# The weighting potential of one strip in a planar silicon sensor

Dear colleague,

The signal on one strip of your planar sensor follows from the motion of the charges and a single function of position, the weighting potential $\phi(x,y)$ of that strip. For your geometry this potential has a closed form, which I derive here in two ways. I then list what each derivation assumes and work out the numbers for a strip of width $w=$ 25 µm on silicon of thickness $d=$ 50 µm.

## The problem and its answer

Let $y$ run from the back plane at $y=0$ to the strip face at $y=d$, and let $x$ run along the surface, across the strips. The strip occupies $|x|<w/2$ at $y=d$ and is infinitely long in the third direction. Gaps between electrodes are neglected, so every point of the face $y=d$ belongs to some electrode. The weighting potential is dimensionless. It is the potential with the chosen strip at 1, all other electrodes at 0 and all space charge removed. In a homogeneous dielectric it obeys

$$\frac{\partial^2\phi}{\partial x^2}+\frac{\partial^2\phi}{\partial y^2}=0,\qquad \phi(x,0)=0,\qquad \phi(x,d)=\begin{cases}1,&|x|<w/2\\0,&|x|>w/2.\end{cases}$$

The permittivity has dropped out. The answer, for $0<y<d$, is

$$\boxed{\;\phi(x,y)=\frac1\pi\left[A\!\left(x+\tfrac w2\right)-A\!\left(x-\tfrac w2\right)\right],\qquad A(u)=\arctan\!\left[\tanh\frac{\pi u}{2d}\,\tan\frac{\pi y}{2d}\right]\;}$$

with the arctangent between $-\pi/2$ and $\pi/2$.

The boundary values can be read off. At $y=0$ the tangent vanishes, and so does $\phi$. As $y\to d$ the tangent grows without bound and $A(u)\to\frac{\pi}{2}\,\mathrm{sgn}\,u$. The two terms then add to 1 under the strip and cancel beside it.

## First derivation: a conformal map

Write $z=x+iy$ and map the sensor by

$$\zeta=e^{\pi z/d}.$$

Since the imaginary part of $\pi z/d$ runs from $0$ to $\pi$, the layer $0<y<d$ goes one-to-one onto the upper half-plane $\mathrm{Im}\,\zeta>0$. The back plane becomes the positive real axis and the strip face the negative real axis. With

$$p=e^{\pi w/(2d)}$$

the strip becomes the interval $-p<\zeta<-1/p$. A harmonic function stays harmonic under an analytic map, so it remains to find a bounded harmonic function in the half-plane that equals 1 on this interval and 0 on the rest of the real axis.

The angle $\arg(\zeta+q)$, with $q$ real, is the imaginary part of $\ln(\zeta+q)$ and therefore harmonic for $\mathrm{Im}\,\zeta>0$. On the real axis it is $0$ to the right of $-q$ and $\pi$ to the left. The combination

$$\phi=\frac1\pi\left[\arg\!\left(\zeta+\tfrac1p\right)-\arg(\zeta+p)\right]$$

is thus $0-0$ to the right of the interval, $1-0$ on it, and $1-1$ to its left. This is the required function.

To return to $x$ and $y$, factor the two arguments:

$$\zeta+\frac1p=2\,e^{\pi(z-w/2)/(2d)}\cosh\frac{\pi(z+w/2)}{2d},\qquad
\zeta+p=2\,e^{\pi(z+w/2)/(2d)}\cosh\frac{\pi(z-w/2)}{2d}.$$

Both exponentials have the same phase, $\pi y/(2d)$, which cancels in the difference. What is left is the phase of the hyperbolic cosines. For real $u$,

$$\cosh\frac{\pi(u+iy)}{2d}=\cosh\frac{\pi u}{2d}\cos\frac{\pi y}{2d}+i\,\sinh\frac{\pi u}{2d}\sin\frac{\pi y}{2d}.$$

The real part is positive for $0<y<d$, so the phase lies between $-\pi/2$ and $\pi/2$ and equals the arctangent of imaginary over real part. That arctangent is $A(u)$.

No multiple of $2\pi$ is lost in the factoring. Because $|\tanh|<1$, we have $|A(u)|<\pi y/(2d)$, so the sum $\pi y/(2d)+A(u)$ lies between $0$ and $\pi$, as $\arg(\zeta+q)$ does. Inserting $u=x+w/2$ and $u=x-w/2$ gives the boxed result.

## Second derivation: a Fourier integral

This route stays in the sensor. Define the transform along the surface by

$$\hat\phi(k,y)=\int_{-\infty}^{\infty}\phi(x,y)\,e^{-ikx}\,dx .$$

Laplace's equation becomes $\partial^2\hat\phi/\partial y^2=k^2\hat\phi$. The condition at $y=0$ selects $\sinh ky$, and the condition at $y=d$ fixes its factor:

$$\hat\phi(k,y)=\frac{2\sin(kw/2)}{k}\,\frac{\sinh ky}{\sinh kd}.$$

The first factor is the transform of the boundary value. By the convolution theorem

$$\phi(x,y)=\int_{-w/2}^{w/2}K(x-x',y)\,dx',\qquad
K(u,y)=\frac1{2\pi}\int_{-\infty}^{\infty}e^{iku}\,\frac{\sinh ky}{\sinh kd}\,dk .$$

**The kernel as a series.** Take $u>0$ and close the contour in the upper half of the $k$-plane with semicircles of radius $R_N=(N+\tfrac12)\pi/d$, which pass between the poles $k=in\pi/d$. From

$$|\sinh kd|^2=\sinh^2(d\,\mathrm{Re}\,k)+\sin^2(d\,\mathrm{Im}\,k)$$

it follows that on these semicircles $|\sinh kd|\ge c\,e^{d|\mathrm{Re}\,k|}$ with a constant $c>0$ independent of $N\ge1$. Where $|\mathrm{Re}\,k|$ is at least $1/d$ the first term provides the bound. Where it is smaller, $d\,\mathrm{Im}\,k$ lies close to $(N+\frac12)\pi$ and the sine term provides it. The integrand is then at most

$$\frac1c\,e^{-u\,\mathrm{Im}\,k-(d-y)|\mathrm{Re}\,k|}\le\frac1c\,e^{-mR_N},\qquad m=\min(u,\,d-y),$$

because $\mathrm{Im}\,k+|\mathrm{Re}\,k|\ge R_N$ there. The arc has length $\pi R_N$, so its contribution vanishes as $N\to\infty$. At $k=in\pi/d$ the numerator is $\sinh ky=i\sin(n\pi y/d)$ and the derivative of the denominator is $d\cosh kd=(-1)^n d$. Summing $i$ times the residues gives

$$K(u,y)=\frac1d\sum_{n=1}^{\infty}(-1)^{n+1}e^{-n\pi u/d}\sin\frac{n\pi y}{d}.$$

**The sum.** With $g=e^{-\pi(u-iy)/d}$, for which $|g|<1$, this is a geometric series:

$$K=\frac1d\,\mathrm{Im}\,\frac{g}{1+g}=\frac{1}{2d}\,\frac{\sin(\pi y/d)}{\cosh(\pi u/d)+\cos(\pi y/d)}.$$

The Fourier integral is even and continuous in $u$, so the closed expression holds for negative $u$ and for $u=0$ as well.

**The last integral.** Shifting the variable to $u=x-x'$,

$$\phi(x,y)=\int_{x-w/2}^{x+w/2}K(u,y)\,du .$$

Set $\tau=\tanh\frac{\pi u}{2d}$ and $\beta=\frac{\pi y}{2d}$. Then $\cosh\frac{\pi u}{d}=\frac{1+\tau^2}{1-\tau^2}$ and $du=\frac{2d}{\pi}\frac{d\tau}{1-\tau^2}$, so that

$$K\,du=\frac1\pi\,\frac{\sin2\beta\;d\tau}{(1+\tau^2)+(1-\tau^2)\cos2\beta}=\frac1\pi\,\frac{\tan\beta\;d\tau}{1+\tau^2\tan^2\beta}=\frac1\pi\,d\arctan(\tau\tan\beta).$$

The integral is $\frac1\pi[A(x+w/2)-A(x-w/2)]$, the boxed result again.

## What each route assumes

Both routes share the model stated at the start: a homogeneous dielectric layer, unbounded in $x$, with a strip of infinite length and no gaps. Since the potential is prescribed on the whole face $y=d$, whatever lies above that face does not enter.

**The conformal route** assumes two dimensions, because it rests on analytic functions of $x+iy$. It also assumes that $\phi$ is bounded. This makes the solution unique: the difference of two bounded solutions is a bounded harmonic function that vanishes on the boundary except possibly at the strip edges and at infinity, and by the extended maximum principle such a function is zero. The construction by angles uses boundary values that are constant piece by piece.

**The Fourier route** assumes that the layer looks the same at every $x$, and that $\phi$ falls off along $x$ fast enough for its transform to exist and for the derivatives to be taken under the integral. It does not need constant pieces. If the face carries a bounded, absolutely integrable potential $f(x)$, the same steps give

$$\phi(x,y)=\int_{-\infty}^{\infty}K(x-x',y)\,f(x')\,dx'.$$

If you want to restore the gaps, this is the formula to use, with $f$ the weighting potential along the surface, gaps included.

## From the potential to your signal

The Shockley–Ramo theorem holds for electrodes at fixed potentials, a linear dielectric and quasi-static fields. It says that a point charge $q$ at $(x,y)$ induces the charge $-q\phi(x,y)$ on the strip. I take the sensor as fully depleted, with a bias that drives electrons to the strip face and holes to the back plane, and I let both drift along the line $x=0$ without trapping. Let $e$ be the positive elementary charge.

A pair created at depth coordinate $y_0$ then draws these charges onto the strip from the external circuit:

- the electron gives $e\,[1-\phi(0,y_0)]$,
- the hole gives $e\,\phi(0,y_0)$.

The sum is $e$. On the neighbouring strip, centred at $x=w$ and with weighting potential $\phi_1$, the electron gives $-e\,\phi_1(0,y_0)$ and the hole $+e\,\phi_1(0,y_0)$. The neighbour ends with zero net charge, but it carries a transient whenever the two contributions arrive at different times.

With the abbreviations

$$t_1=\tanh\frac{\pi w}{4d},\qquad t_3=\tanh\frac{3\pi w}{4d},\qquad T=\tan\frac{\pi y}{2d}$$

the two potentials on the line $x=0$ are

$$\phi(0,y)=\frac2\pi\arctan(t_1T),\qquad \phi_1(0,y)=\frac1\pi\left[\arctan(t_3T)-\arctan(t_1T)\right].$$

| $y$ (µm) | $\phi(0,y)$, own strip | $\phi_1(0,y)$, neighbour | $y/d$ |
|---|---|---|---|
| 10 | 0.077 | 0.045 | 0.200 |
| 20 | 0.169 | 0.088 | 0.400 |
| 30 | 0.302 | 0.119 | 0.600 |
| 40 | 0.544 | 0.109 | 0.800 |

The last column is the sum over all strips when they have equal width and abut. In that sum every $A$ at an inner boundary cancels, leaving $\frac1\pi[A(\infty)-A(-\infty)]=y/d$, the potential of an undivided plate.

The weighting potential on the line $x=0$ is plotted against $y/d$ for the strip itself, its neighbour and an undivided plate, with $w=$ 25 µm and $d=$ 50 µm held fixed. The strip's own potential stays below the straight line of the plate and climbs most steeply near the strip face, while the neighbour's passes through a maximum and returns to zero.

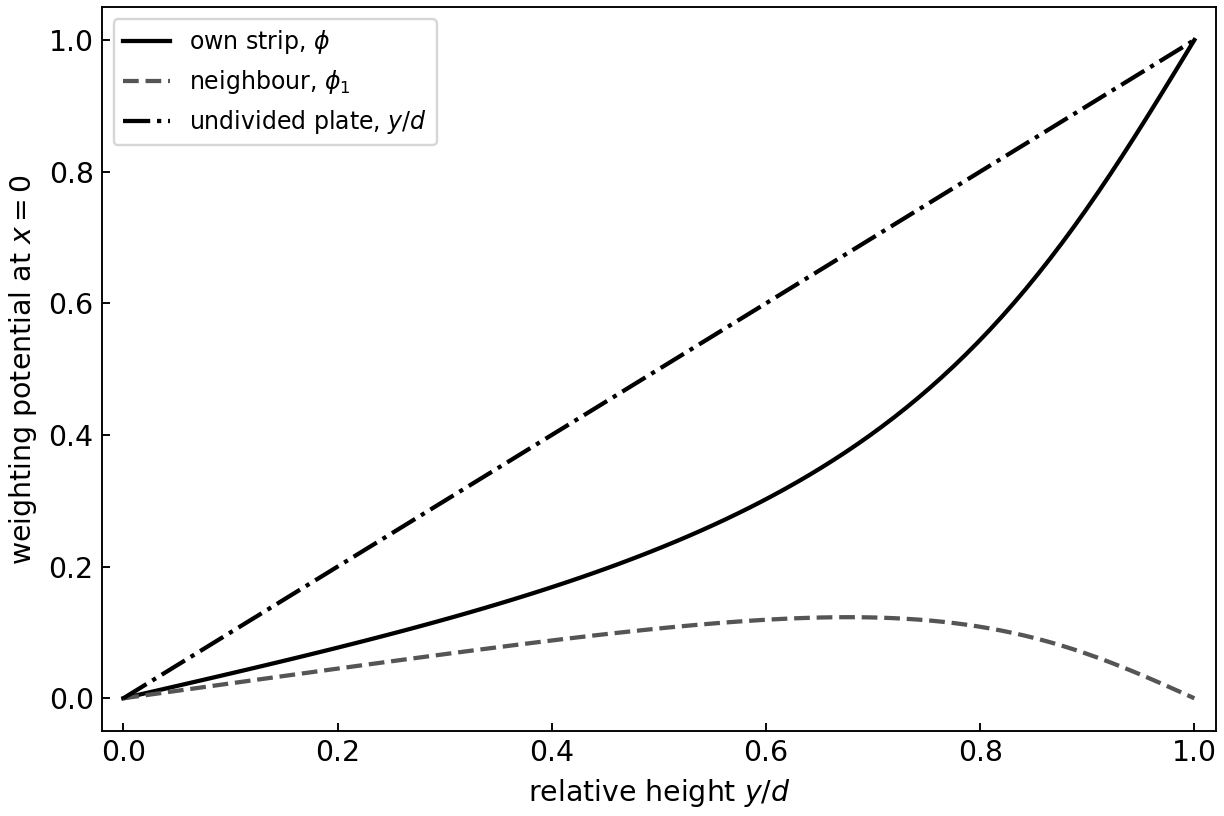

**Where the signal is made.** On the line $x=0$ the slope is

$$\frac{\partial\phi}{\partial y}=\frac1d\,\frac{t_1}{\cos^2\beta+t_1^2\sin^2\beta}.$$

It rises from $t_1/d=$ 74.7 cm$^{-1}$ at the back plane to $1/(t_1d)=$ 535 cm$^{-1}$ at the strip. The induced current is the charge times its speed times this slope, up to sign. A carrier of given speed therefore induces 7.16 times as much current just below the strip as just above the back plane. The potential reaches one half where $t_1T=1$, at $y=$ 38.6 µm.

**A particle track.** Let a particle cross at $x=0$, normal to the surface, and create pairs uniformly in depth. The holes' share of the signal is the depth average of $\phi(0,y)$. Integrating the series for $K$ from $u>0$ to infinity gives

$$A(u)=\frac{\pi y}{2d}-\sum_{n=1}^{\infty}\frac{(-1)^{n+1}}{n}\,e^{-n\pi u/d}\sin\frac{n\pi y}{d}.$$

The depth average of $\sin(n\pi y/d)$ is $2/(n\pi)$ for odd $n$ and zero for even $n$. With $u=w/2$ and $\phi(0,y)=\frac2\pi A(w/2)$, the electrons' share is

$$S_e=\frac12+\frac{4}{\pi^2}\sum_{n=1,3,5,\dots}\frac{e^{-n\pi w/(2d)}}{n^2}.$$

For your sensor $S_e=$ 0.689, and the holes supply the remaining 0.311. As $w/d\to\infty$ the sum vanishes and the shares become equal.

**The largest transient on the neighbour.** The derivative of $\phi_1(0,y)$ with respect to $T$ has the sign of $1-t_1t_3T^2$. The maximum therefore lies at $T=1/\sqrt{t_1t_3}$, and the subtraction formula for arctangents gives its value:

$$\phi_{1,\max}=\frac1\pi\arctan\frac{t_3-t_1}{2\sqrt{t_1t_3}}.$$

This is 0.123 at $y=$ 33.9 µm. If the electron of a pair created there arrives before its hole has moved, the neighbour shows a charge of $-$0.123$\,e$, which the hole's drift then removes.

**Capacitance to the back plane.** Here the permittivity enters. At $y=0$,

$$\frac{\partial\phi}{\partial y}=\frac1{2d}\left[\tanh\frac{\pi(x+w/2)}{2d}-\tanh\frac{\pi(x-w/2)}{2d}\right].$$

The integral over $x$ of a function shifted by $w/2$ one way minus the same function shifted by $w/2$ the other way is $w$ times its total rise, here $2w$. With $\varepsilon_r$ the relative permittivity, the mutual capacitance per unit strip length is therefore

$$C'=\varepsilon_r\varepsilon_0\,\frac wd,$$

the parallel-plate value, although the field lines spread. With the compiled value $\varepsilon_r=$ 11.7 for silicon at 300 K (Ioffe Institute) it is 0.518 pF/cm.

The capacitance to the neighbours cannot be had from this model. At $y=d$ the slope under the strip is

$$\frac{\partial\phi}{\partial y}=\frac1{2d}\left[\coth\frac{\pi(x+w/2)}{2d}-\coth\frac{\pi(x-w/2)}{2d}\right],$$

which grows as $1/[\pi(w/2-x)]$ towards the edge $x=w/2$. Its integral diverges logarithmically, so a finite value requires a finite gap.